# Energy gap from the distance to a cell boundary

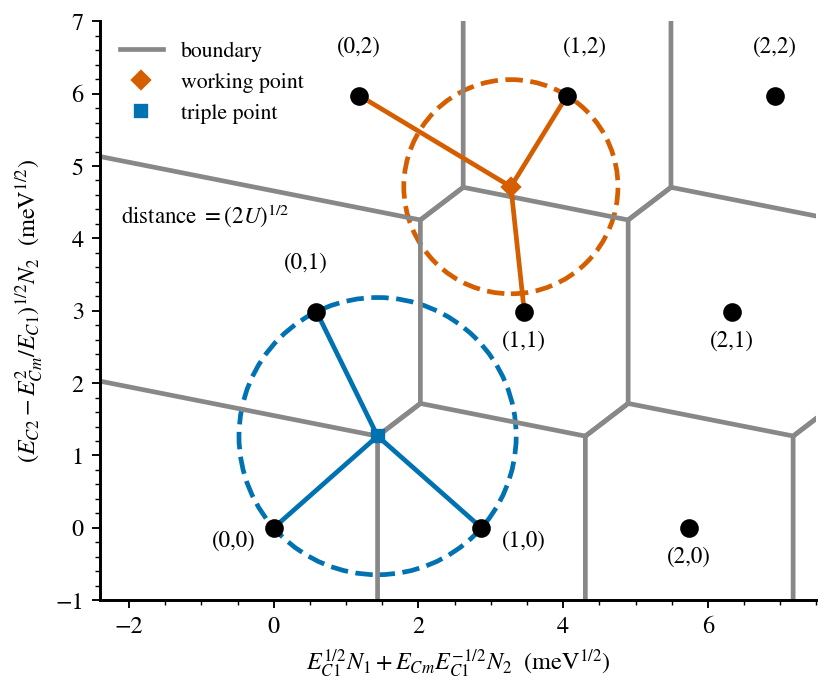

In this constant-interaction model of a double quantum dot, each black point is a charge state $(N_1,N_2)$, giving the electron numbers on the two dots. The orange diamond marks the gate charges. Its squared distance to a black point is $2U$, with $U$ the electrostatic energy, so the orange circle passes through the ground state. The lower orange line leads to the nearest competitor. How far above the ground state is it?

**Readings, in meV$^{1/2}$**

- Drop vertically from the diamond to the grey boundary: $\delta y = 0.14 \pm 0.03$.
- Height between the rows of the two competing states: $\Delta y = 3.0$, with negligible error here.

**Gap**

The two energies are equal on the boundary. Subtracting them cancels the quadratic terms in the diamond's position, so the gap grows linearly along the drop:

$$\Delta U = \delta y\,\Delta y = 0.42 \pm 0.09\ \text{meV}.$$

**Thermal consequence**

At 1.1 K, $k_BT = 0.095$ meV, so $\Delta U/k_BT = 4.4 \pm 0.9$. Without spin or level spacing, the competitor's population relative to the ground state is $e^{-4.4} \approx 0.012$, with a reading range of 0.005 to 0.03. A 20% error in a short vertical distance becomes a factor of about 2.5 in population.

Cost: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
